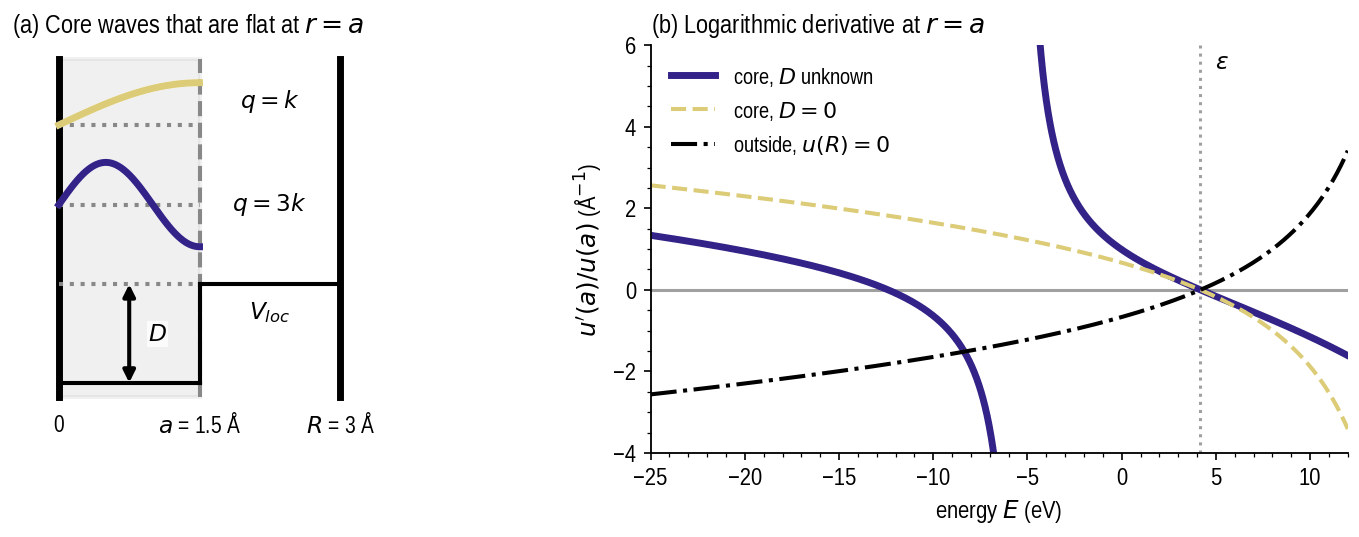

**Exercise**

A model pseudopotential confines an s electron within a hard wall at radius $R$. Its local part $V_{loc}$ is a well of unknown depth $D$ for $r<a$. A repulsive projector $D|p\rangle\langle p|$, with normalized $p\propto\sin kr$ in the core and $k=\pi/R$, exactly cancels the well for the nodeless reference state $\sin kr$, whose energy is $\epsilon$.

Let $u(r)$ be $r$ times the radial wavefunction. At energy $E$, the solution in the core is

$$u=A\sin qr+B\sin kr,\qquad \frac{\hbar^2q^2}{2m}=E+D,$$

with $\hbar^2/2m=3.81$ eV Å$^2$. At $E=\epsilon$, $A=0$. Allowed energies are those at which the core and outside curves in panel (b) meet.

1. Determine $D$, given that it is less than 100 eV.
2. Is the reference state the lowest s state? If not, by how much must $D$ be reduced before it can be?

**Solution**

**1.** Panel (a) puts the core edge halfway to the wall, so $ka=\pi/2$ and $\sin kr$ is flat at $r=a$. The $B$ term therefore adds nothing to the slope there:

$$u'(a)=Aq\cos qa.$$

The solid curve can cross zero in two ways. Either $A=0$, which is the crossing at $\epsilon$, or $\cos qa=0$, which means $q=k,3k,5k,\dots$

The crossing at $\epsilon$ cannot supply $D$: the solid curve has the same value and slope there as the dashed curve for $D=0$. The other crossing, on the left-hand branch, carries the information. It lies at $E_0\approx-12.4$ eV.

Which $q$ belongs to it? A pure $q=k$ wave feels no net well, so its energy is $\epsilon$, not the $\epsilon-D$ that the formula for $q$ would require. That rules out $q=k$. Next comes $q=3k$, the lower wave in panel (a). Since $\hbar^2k^2/2m=\epsilon$,

$$E_0+D=9\epsilon.$$

With $k=\pi/3$ Å$^{-1}$, $\epsilon=4.18$ eV, so

$$D\approx 9(4.18)+12.4\approx 50\ \text{eV}.$$

Choosing $q=5k$ would give $25\epsilon-E_0\approx117$ eV, beyond the stated limit. An error in reading $E_0$ enters $D$ one for one.

**2.** No. Follow the dash-dotted curve leftwards from $\epsilon$: it meets the solid curve again, at a negative energy. This extra level is a "ghost" state. It is orthogonal to the nodeless reference state, so it must have a node, yet it lies lower.

Making the well shallower moves the left-hand zero, at $9\epsilon-D$, to the right. When it reaches $\epsilon$, the $3k$ wave is flat at the energy where the outside wave is flat too, so the ghost and the reference state are degenerate. The required reduction is thus the horizontal distance between the two zeros of the solid curve:

$$\epsilon-E_0\approx4.2+12.4=16.6\ \text{eV}.$$

The threshold depth is $8\epsilon\approx33.4$ eV; below it, the reference state is lowest.